Dear colleague,

The pressure of a simple liquid metal has two parts that the virial of a pair potential does not contain: the derivative of a volume term, and a term from the density dependence of the potential itself. I derive both below, follow them through the limits of density and temperature, and evaluate them for a point-ion model of metallic hydrogen, so that you can see which term sets the scale under given conditions.

\section*{The volume term and the pressure}

Take $N$ classical point ions of charge number $Z$ and mass $M$ in a volume $V$, with density $n=N/V=1/\Omega$. They form a homogeneous liquid at temperature $T$, in the thermodynamic limit. The electrons, of mass $m$ and mean density $n_e=Zn$, are nonrelativistic and stay in their ground state for each ionic configuration. Their energy is kept to second order in the electron--ion interaction. I write $e^2$ for the squared elementary charge divided by $4\pi\varepsilon_0$, and a tilde for the transform $\int d^3r\,\exp(-i\mathbf k\cdot\mathbf r)$.

The uniform electron gas has energy $\varepsilon_{\rm eg}$ per electron, pressure $P_{\rm eg}=n_e^2\,d\varepsilon_{\rm eg}/dn_e$, bulk modulus $B_{\rm eg}=n_e\,dP_{\rm eg}/dn_e$ and static dielectric function $\epsilon(k)$. Neutrality cancels the Coulomb terms at $k=0$. With $\tilde v=4\pi Z^2e^2/k^2$ and $\rho_{\mathbf k}=\sum_j\exp(-i\mathbf k\cdot\mathbf r_j)$, the energy of a configuration is
\begin{equation}
U=NZ\varepsilon_{\rm eg}+\frac{1}{2V}\sum_{\mathbf k\ne0}\left[\tilde v\,(|\rho_{\mathbf k}|^2-N)+\tilde v\left(\frac1\epsilon-1\right)|\rho_{\mathbf k}|^2\right].
\end{equation}
The first term in the bracket is the repulsion of the ions, and the second is the linear response of the electrons.

Define the screened potential $\tilde\phi=\tilde v/\epsilon$ and its induced part $\tilde\phi_{\rm ind}=\tilde\phi-\tilde v$. The bracket becomes $\tilde\phi\,(|\rho_{\mathbf k}|^2-N)+N\tilde\phi_{\rm ind}$, and its last term sums to $\phi_{\rm ind}(r=0)/2$ per ion. The rest is a real-space pair sum that lacks its $k=0$ term, which is $n\tilde\phi(0)/2$ per ion. The compressibility sum rule, $\epsilon\to4\pi e^2n_e^2/(B_{\rm eg}k^2)$ as $k\to0$, gives $n\tilde\phi(0)=\Omega B_{\rm eg}$. Adding and subtracting the missing term, we obtain
\begin{equation}\label{eq:u0}
U=Nu_0(n)+\sum_{i<j}\phi(r_{ij};n),\qquad
u_0=Z\varepsilon_{\rm eg}-\frac12\Omega B_{\rm eg}+\frac12\phi_{\rm ind}(r=0).
\end{equation}

For the pressure, scale all coordinates with $V^{1/3}$ in the configuration integral. Then $P=nk_BT-\langle\partial U/\partial V\rangle$, with $V\,\partial r/\partial V=r/3$ for each distance and $V\,\partial n/\partial V=-n$. In terms of the radial distribution function $g(r)$,
\begin{equation}\label{eq:P}
P=nk_BT+\underbrace{n^2\frac{du_0}{dn}}_{P_0}\;
\underbrace{-\,\frac{n^2}{6}\int g\,r\frac{\partial\phi}{\partial r}\,d^3r}_{P_{\rm vir}}
+\underbrace{\frac{n^2}{2}\int g\,n\frac{\partial\phi}{\partial n}\,d^3r}_{P_{\rm den}}.
\end{equation}

Now split $g=1+h$. The part with $g=1$ contributes $n^2\tilde\phi(0)/2$ to $P_{\rm vir}$, after an integration by parts, and $(n^3/2)\,d\tilde\phi(0)/dn$ to $P_{\rm den}$. Their sum is $n^2\,d[n\tilde\phi(0)/2]/dn$, which cancels the pressure of the term $-\Omega B_{\rm eg}/2$ in $u_0$. What remains is
\begin{equation}\label{eq:Ph}
P=nk_BT+P_{\rm eg}+\frac{n^2}{2}\frac{d\phi_{\rm ind}(r=0)}{dn}
+\frac{n^2}{2}\int h\left(n\frac{\partial\phi}{\partial n}-\frac r3\frac{\partial\phi}{\partial r}\right)d^3r .
\end{equation}

\section*{Dimensional analysis}

By Thomas--Fermi screening I mean two premises. The gas has kinetic energy alone, $\varepsilon_{\rm eg}=3E_F/5$, with $E_F=\hbar^2k_F^2/2m$ and $k_F=(3\pi^2n_e)^{1/3}$, so that $P_{\rm eg}=P_F=2n_eE_F/5$ and $B_{\rm eg}=5P_F/3$. The dielectric function is $\epsilon=1+\kappa^2/k^2$ at all $k$. With the Bohr radius $a_0=\hbar^2/me^2$, the sum rule fixes $\kappa$, and
\begin{equation}
\kappa^2=\frac{4k_F}{\pi a_0},\qquad
\phi=\frac{Z^2e^2}{r}\exp(-\kappa r),\qquad
\phi_{\rm ind}(r=0)=-Z^2e^2\kappa .
\end{equation}
Thus $E_F\propto n^{2/3}$ and $\kappa\propto n^{1/6}$.

The ion mass factors out of the classical partition function and leaves the pressure unchanged. The five quantities $e^2$, $\hbar$, $m$, $n$ and $k_BT$ involve three dimensions, so they form two dimensionless groups, to which $Z$ is added. Take the ion-sphere radius $a=(3/4\pi n)^{1/3}$ as the unit of length and $E_c=Z^2e^2/a$ as the unit of energy. With $r_s=a/(Z^{1/3}a_0)$, I choose the groups
\begin{equation}\label{eq:groups}
\lambda=\kappa a=\left(\frac{12Z}{\pi}\right)^{1/3}r_s^{1/2},\qquad
\Gamma=\frac{E_c}{k_BT}.
\end{equation}
The electronic scales are then
\begin{equation}\label{eq:scales}
ZE_F=\frac{9E_c}{2\lambda^2},\qquad
P_F=\frac{9nE_c}{5\lambda^2},\qquad
\theta\equiv\frac{k_BT}{E_F}=\frac{2Z\lambda^2}{9\Gamma}.
\end{equation}
The premise of ground-state electrons stands for $\theta\ll1$.

With $x=r/a$, the Boltzmann factor contains $\phi/k_BT=\Gamma\exp(-\lambda x)/x$, so $g$ depends on $x$, $\lambda$ and $\Gamma$. It follows that $P/nE_c$ is a function of $\lambda$ and $\Gamma$ with no separate dependence on $Z$. This is a law of corresponding states: a result for hydrogen carries over to charge $Z$ if you multiply the ion density by $Z$, the temperature by $Z^{7/3}$ and the pressure by $Z^{10/3}$. Along an isotherm $\lambda\propto n^{-1/6}$, $\Gamma\propto n^{1/3}$ and $\theta\propto n^{-2/3}$. Compression therefore weakens the screening on the scale of the ion spacing, strengthens the ionic coupling and makes the electrons more degenerate.

\section*{The volume term at small and large $\lambda$}

The first two terms of $u_0$ combine to $(3/5-1/3)ZE_F=4ZE_F/15$, and the third is $-Z^2e^2\kappa/2$. Differentiating these two powers of $n$ gives the pressure $P_0$ and the modulus $B_0=n\,dP_0/dn$:
\begin{equation}\label{eq:vol}
\frac{u_0}{E_c}=\frac{6}{5\lambda^2}-\frac\lambda2,\qquad
\frac{P_0}{nE_c}=\frac{4}{5\lambda^2}-\frac{\lambda}{12},\qquad
\frac{B_0}{nE_c}=\frac{4}{3\lambda^2}-\frac{7\lambda}{72}.
\end{equation}
At small $\lambda$, or high density, the kinetic part leads, and the self-energy of the screening cloud is a correction of relative order $\lambda^3\propto Zr_s^{3/2}$:
\begin{equation}
u_0=\frac{4}{15}ZE_F\left(1-\frac{5\lambda^3}{12}\right),\qquad
P_0=\frac49P_F\left(1-\frac{5\lambda^3}{48}\right).
\end{equation}
At large $\lambda$ the roles are exchanged, and the same expressions read
\begin{equation}
u_0=-\frac{Z^2e^2\kappa}{2}\left(1-\frac{12}{5\lambda^3}\right),\qquad
P_0=-\frac{nZ^2e^2\kappa}{12}\left(1-\frac{48}{5\lambda^3}\right).
\end{equation}
The volume pressure thus passes from a repulsion proportional to $n^{5/3}$ to a tension proportional to $n^{7/6}$.

The crossover depends on which quantity you ask about, because each derivative weights the two powers differently. The energy $u_0$ changes sign at $\lambda^3=12/5$, the pressure $P_0$ at $\lambda^3=48/5$, where $u_0$ has its minimum, and the modulus $B_0$ at $\lambda^3=96/7$. For hydrogen these points are $r_s=0.734$, $1.85$ and $2.34$.

The same combination $\lambda^3$ measures the strength of the perturbation. The bare attraction of an electron at the distance $1/\kappa$ from an ion, divided by the Fermi energy, is $\eta=Ze^2\kappa/E_F=2\lambda^3/9$. At the zero of $u_0$ it equals $8/15$, and at the zero of $P_0$ it equals $32/15$. My results at large $\lambda$ therefore describe the second-order energy, taken as the definition of the model, in a range where $\eta$ is not small.

\section*{What the pair terms restore}

At high density $P_0$ supplies $4/9$ of the Fermi pressure. The parts of the pair terms with $g=1$ are $B_{\rm eg}/2=5P_F/6$ in $P_{\rm vir}$ and $-B_{\rm eg}/6=-5P_F/18$ in $P_{\rm den}$, and the three shares add to one. If you kept the volume term but omitted the density dependence of $\phi$, these leading terms would add to $23P_F/18$.

For the remainder, use $r\,\partial\phi/\partial r=-(1+\kappa r)\phi$ and $n\,\partial\phi/\partial n=-\kappa r\phi/6$ in Eq.~\eqref{eq:Ph}. Since $n\,d^3r=3x^2dx$,
\begin{equation}\label{eq:p}
P=nk_BT+P_F+nE_c\,p,\qquad
p=-\frac{\lambda}{12}+\frac14\int_0^\infty h\,x\,(2+\lambda x)\exp(-\lambda x)\,dx .
\end{equation}
All the dependence on the structure of the liquid is in $p$. The kernel expands as $(2+t)\exp(-t)=2-t+t^3/6+\dots$, with $t=\lambda x$. For a fixed $h$ whose moments exist, this gives
\begin{equation}
p=\frac12\int_0^\infty h\,x\,dx-\frac{\lambda}{12}S(0)+\frac{\lambda^3}{24}\int_0^\infty h\,x^4\,dx+O(\lambda^4),
\end{equation}
where $S(0)=1+3\int_0^\infty h\,x^2dx$ is the structure factor at zero wave number. The self-energy pressure is multiplied by $S(0)$, so a correlation hole that excludes one whole ion removes it. There is no explicit term in $\lambda^2$, because an energy proportional to $E_c\lambda^2$ does not depend on density. The function $h$ itself depends on $\lambda$ and $\Gamma$, and I treat its two regimes of coupling in turn.

\section*{Weak ionic coupling}

For $\Gamma\ll1$ I adopt the random-phase closure, in which the direct correlation function is $-\phi/k_BT$. The Ornstein--Zernike equation gives $S(k)=1/(1+n\tilde\phi/k_BT)$, whose transform is
\begin{equation}
h=-\frac{\Gamma}{x}\exp(-\mu x),\qquad \mu^2=\lambda^2+3\Gamma .
\end{equation}
The integral in Eq.~\eqref{eq:p} is then $-\Gamma[2/(\mu+\lambda)+\lambda/(\mu+\lambda)^2]$. Introduce $s=\lambda^2/3\Gamma$, the ratio of the squared electronic and ionic screening wave numbers, for which $S(0)=s/(1+s)$. Using $3\Gamma=(\mu-\lambda)(\mu+\lambda)$, we find
\begin{equation}\label{eq:weak}
p_{\rm w}=-\frac16\left(\mu-\frac{\lambda^2}{\mu+\lambda}\right)
=-\frac{\sqrt{3\Gamma}}{6}\left[(1-s)\sqrt{1+s}+s^{3/2}\right].
\end{equation}
Expanding the square root on either side of $s=1$ gives
\begin{equation}
p_{\rm w}=
\begin{cases}
-\dfrac{\sqrt{3\Gamma}}{6}\left(1-\dfrac s2+s^{3/2}+\dots\right), & s\ll1,\\[2ex]
-\dfrac{\lambda}{12}\left(1+\dfrac{5}{4s}+\dots\right), & s\gg1.
\end{cases}
\end{equation}
For small $s$ the ions screen one another, and the correction to the pressure is the Debye--H\"uckel term $-(\sqrt3/6)\,\Gamma^{3/2}nk_BT$. The term linear in $\lambda$ has cancelled. For large $s$ the ions decorrelate and the self-energy pressure survives in full.

Equation~\eqref{eq:scales} shows that $s=3\theta/2Z$, so the crossover $s=1$ lies at $\theta=2Z/3$. Degenerate electrons therefore imply the small-$s$ branch. Weak ionic coupling and degeneracy hold together in the window $Z\lambda^2\ll\Gamma\ll1$, which for hydrogen requires $r_s\ll1$.

\section*{Strong ionic coupling}

For $\Gamma\gg1$ I start from a lower bound on the pair energy. Spread each ion uniformly over a ball of radius $a$. A shell of radius $R$ that carries the whole charge of an ion acts at distance $r$ with the potential $Z^2e^2\exp(-\kappa r_>)\sinh(\kappa r_<)/(\kappa rR)$, where $r_<$ and $r_>$ are the smaller and the larger of $r$ and $R$. Summing over shells shows that the potential of the ball equals $W\phi(r)$ outside it and is smaller than $W\phi(r)$ inside, with
\begin{equation}
W(\lambda)=\frac{3(\lambda\cosh\lambda-\sinh\lambda)}{\lambda^3}.
\end{equation}
Two balls therefore interact with at most $W^2\phi$. The potential inside a ball is
\begin{equation}
\frac{3E_c}{\lambda^2}\left[1-(1+\lambda)\exp(-\lambda)\frac{\sinh\lambda x}{\lambda x}\right],
\end{equation}
and half its average over the ball is the self-energy, $(3E_c/2\lambda^2)[1-(1+\lambda)\exp(-\lambda)W]$.

Because $\tilde\phi$ is positive, the energy of all the balls, self-energies included, is at least its $k=0$ part, $3E_c/2\lambda^2$ per ion. Subtracting the self-energy and dividing by $W^2$ gives, for every configuration,
\begin{equation}\label{eq:y}
\frac1N\sum_{i<j}\phi(r_{ij})\ge E_c\,y(\lambda),\qquad
y=\frac{3(1+\lambda)\exp(-\lambda)}{2\lambda^2W}.
\end{equation}
My premise for strong coupling, which I call the ion-sphere model, is that the excess free energy per ion of the pair interaction equals this bound.

The term $P_{\rm vir}$ is $n^2$ times the density derivative of that free energy at fixed $\kappa$, and $P_{\rm den}$ is the part that comes through $\kappa$. Differentiation of Eq.~\eqref{eq:y} gives $y-\lambda y'=9/(2\lambda^2W^2)$, so that
\begin{equation}\label{eq:split}
\frac{P_{\rm vir}}{nE_c}=\frac{y-\lambda y'}{3}=\frac{3}{2\lambda^2W^2},\qquad
\frac{P_{\rm den}}{nE_c}=\frac{\lambda y'}{6}=\frac y6-\frac{3}{4\lambda^2W^2}.
\end{equation}
The cold pressure $P_{\rm cold}=P-nk_BT$ is then independent of temperature:
\begin{equation}\label{eq:cold}
\frac{P_{\rm cold}}{nE_c}=\frac{4}{5\lambda^2}-\frac{\lambda}{12}+\frac y6+\frac{3}{4\lambda^2W^2}.
\end{equation}

For small $\lambda$, separate from $y$ its odd part, which is $\lambda/2$, and expand the even part:
\begin{equation}
y-\frac\lambda2=\frac{\lambda(\cosh\lambda-\lambda\sinh\lambda)}{2(\lambda\cosh\lambda-\sinh\lambda)}
=\frac{3}{2\lambda^2}-\frac{9}{10}-\frac{18}{175}\lambda^2+\frac{47}{15750}\lambda^4+\dots
\end{equation}
The terms $3/2\lambda^2$ and $\lambda/2$ of $y$ cancel the second and third terms of $u_0$ in Eq.~\eqref{eq:u0}. An energy $E_c\lambda^j$ varies as $n^{(2-j)/6}$ and contributes $(2-j)\lambda^j/6$ to $p$. Hence
\begin{equation}\label{eq:series}
p_{\rm s}=-\frac{3}{10}-\frac{47}{47250}\lambda^4+\dots,\qquad
\frac{P_{\rm cold}}{P_F}=1-\frac{\lambda^2}{6}-\frac{47}{85050}\lambda^6+\dots
\end{equation}
The leading correction to the Fermi pressure is of relative order $\lambda^2\propto Z^{2/3}r_s$. It is the unscreened Coulomb term $-3nE_c/10$, and it comes from the pair sum. The correction of relative order $\lambda^3$ that we found in $P_0$ is absent from the total.

For large $\lambda$, put $W\simeq3(\lambda-1)\exp(\lambda)/2\lambda^3$ in Eq.~\eqref{eq:split}. This yields
\begin{equation}
\frac{P_{\rm vir}+P_{\rm den}}{nE_c}=\frac{\lambda^2}{3}\exp(-2\lambda)\left(1+\frac{5}{2\lambda}+\dots\right),
\end{equation}
so the cold pressure approaches $P_0$ with an exponentially small correction. Each term of Eq.~\eqref{eq:cold} decreases with $\lambda$, and the sum is positive at small $\lambda$ and negative at large $\lambda$. It therefore has one zero, which marks the crossover from the Fermi pressure to the tension of the volume term. The zero lies at $\lambda=2.37$, or $r_s=2.30$ for hydrogen, at a lower density than the zero of $P_0$.

I define the crossover in coupling by $p_{\rm w}=p_{\rm s}$, where $p_{\rm s}=(P_{\rm cold}-P_F)/nE_c$. For $\lambda\to0$ the condition is $\sqrt{3\Gamma}/6=3/10$, or $\Gamma=27/25$. In the same limit the thermal pressure $nk_BT=nE_c/\Gamma$ balances the Coulomb term of the ion-sphere model at $\Gamma=10/3$. At larger $\Gamma$ the total pressure lies below $P_F$.

\section*{Numbers for hydrogen}

Take $Z=1$, the proton mass for $M$, $r_s=1$ and $T=20000$~K. All the values that follow belong to the model defined above. The density is $1611$ protons per nm$^3$, or $2.69$ g/cm$^3$. The energy scales are $E_c=27.2$ eV and $E_F=50.1$ eV, and the dimensionless parameters are $\lambda=1.56$, $\eta=0.849$, $\Gamma=15.8$ and $\theta=0.0344$. The electrons are degenerate and the ions strongly coupled, so I use the ion-sphere model. At this density the crossover in coupling lies at $\Gamma=1.17$, where $\theta=0.464$: heating toward weak coupling also lifts the degeneracy.

The three terms of the volume energy in Eq.~\eqref{eq:u0} are $30.07$, $-16.70$ and $-21.27$ eV, which add to $u_0=-7.91$ eV per proton. This density lies between the zeros of $u_0$ and of $P_0$, so the volume term is negative while its pressure is positive. The terms of Eq.~\eqref{eq:P} are as follows.

\begin{center}
\begin{tabular}{lr}
Term & Pressure (GPa)\\
\hline
$nk_BT$ & $445$\\
$P_0$ & $1385$\\
$P_{\rm vir}$ & $2687$\\
$P_{\rm den}$ & $-1039$\\
\hline
$P$ & $3478$
\end{tabular}
\end{center}

In the grouping of Eq.~\eqref{eq:p}, the same total consists of the thermal pressure, $P_F=5174$ GPa and $nE_cp_{\rm s}=-2141$ GPa. The next table follows the cold terms through the crossovers. Its pressures are in units of $P_F$ at each density, and its last column is the three-term series of Eq.~\eqref{eq:series}.

\begin{center}
\begin{tabular}{cccccccc}
$r_s$ & $\lambda$ & $u_0$ (eV) & $P_0$ & $P_{\rm vir}$ & $P_{\rm den}$ & $P_{\rm cold}$ & Series\\
\hline
0.5 & $1.11$ & $23.4$ & $0.382$ & $0.655$ & $-0.242$ & $0.795$ & $0.795$\\
1 & $1.56$ & $-7.9$ & $0.268$ & $0.519$ & $-0.201$ & $0.586$ & $0.585$\\
1.5 & $1.91$ & $-11.4$ & $0.120$ & $0.414$ & $-0.165$ & $0.369$ & $0.362$\\
2 & $2.21$ & $-11.7$ & $-0.056$ & $0.333$ & $-0.136$ & $0.142$ & $0.121$
\end{tabular}
\end{center}

At $r_s=1$ the series agrees with the closed form within one percent. The ratio $P_{\rm vir}/P_{\rm cold}$ tends to $5/6$ at high density, and it is $0.886$ at $r_s=1$ and $2.35$ at $r_s=2$. It passes through one at $r_s=1.32$, where $P_0$ and $P_{\rm den}$ cancel. If you find that a pair virial reproduces a pressure at one density, you therefore cannot conclude that the other two terms are separately small.

The figure compares the pair virial $P_{\rm vir}$ with the whole cold pressure $P_{\rm cold}$ and with the two terms that the virial omits, $P_0$ and $P_{\rm den}$, as functions of $r_s$ for $Z=1$ in the ion-sphere model, all in units of $P_F$ at each density. The curves of $P_{\rm vir}$ and $P_{\rm cold}$ cross at $r_s=1.32$, where $P_0$ and $P_{\rm den}$ are equal and opposite. At lower density the virial stays positive, while $P_0$ turns into a tension at $r_s=1.85$ and the cold pressure follows it through zero at $r_s=2.30$.

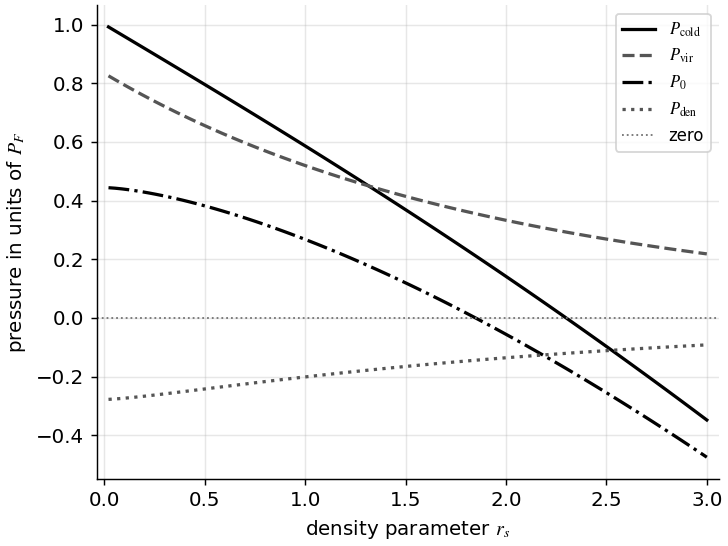

\section*{Leading corrections to three premises}

First, add the exchange energy $-3e^2k_F/4\pi$ to $\varepsilon_{\rm eg}$ while keeping $\epsilon(k)$ unchanged. The second term of $u_0$ then keeps its value $-n\tilde\phi(0)/2$, and the pressure gains
\begin{equation}
P_x=-\frac{n_ee^2k_F}{4\pi}=-\frac{5P_F}{4\pi k_Fa_0}.
\end{equation}
Its ratio to the Coulomb term $-3nE_c/10$ is $(15/8)(4/9\pi Z)^{2/3}$, which is independent of density and equals $0.509$ for hydrogen. Exchange thus enters at the same order in $r_s$ as the leading correction in Eq.~\eqref{eq:series}, and it breaks the law of corresponding states. At $r_s=1$ it contributes $-1073$ GPa.

Second, give the uniform electron gas a small temperature. The Sommerfeld expansion adds $(5\pi^2/12)\theta^2P_F$ to its pressure, which is the fraction $\pi^2Z\theta/6$ of the ionic thermal pressure. At our state point the addition is $25$ GPa.

Third, let the ions have a finite quantum correction. The leading Wigner--Kirkwood term in the free energy per ion is $\delta f=\hbar^2\langle\nabla_i^2U\rangle/(24Mk_BT)$. Since $\nabla^2\phi=\kappa^2\phi$ for $r>0$ and $g$ vanishes at contact, the average is $2\kappa^2$ times the pair energy per ion. In the ion-sphere model this gives
\begin{equation}
\frac{\delta f}{k_BT}=\left(\frac{T_q}{T}\right)^2,\qquad
k_BT_q=\hbar\kappa\sqrt{\frac{E_c\,y}{12M}} .
\end{equation}
For small $\lambda$, $k_BT_q$ tends to $\hbar\omega_p/\sqrt{24}$, where $\omega_p^2=4\pi nZ^2e^2/M$, so it grows as $n^{1/2}$. Classical ions and degenerate electrons together require $k_BT_q\ll k_BT\ll E_F$. At our state point $T_q=1696$~K and $\delta f/k_BT=0.0072$, and the three energies in this inequality are $0.146$, $1.72$ and $50.1$ eV.

With best regards,

Your colleague in theory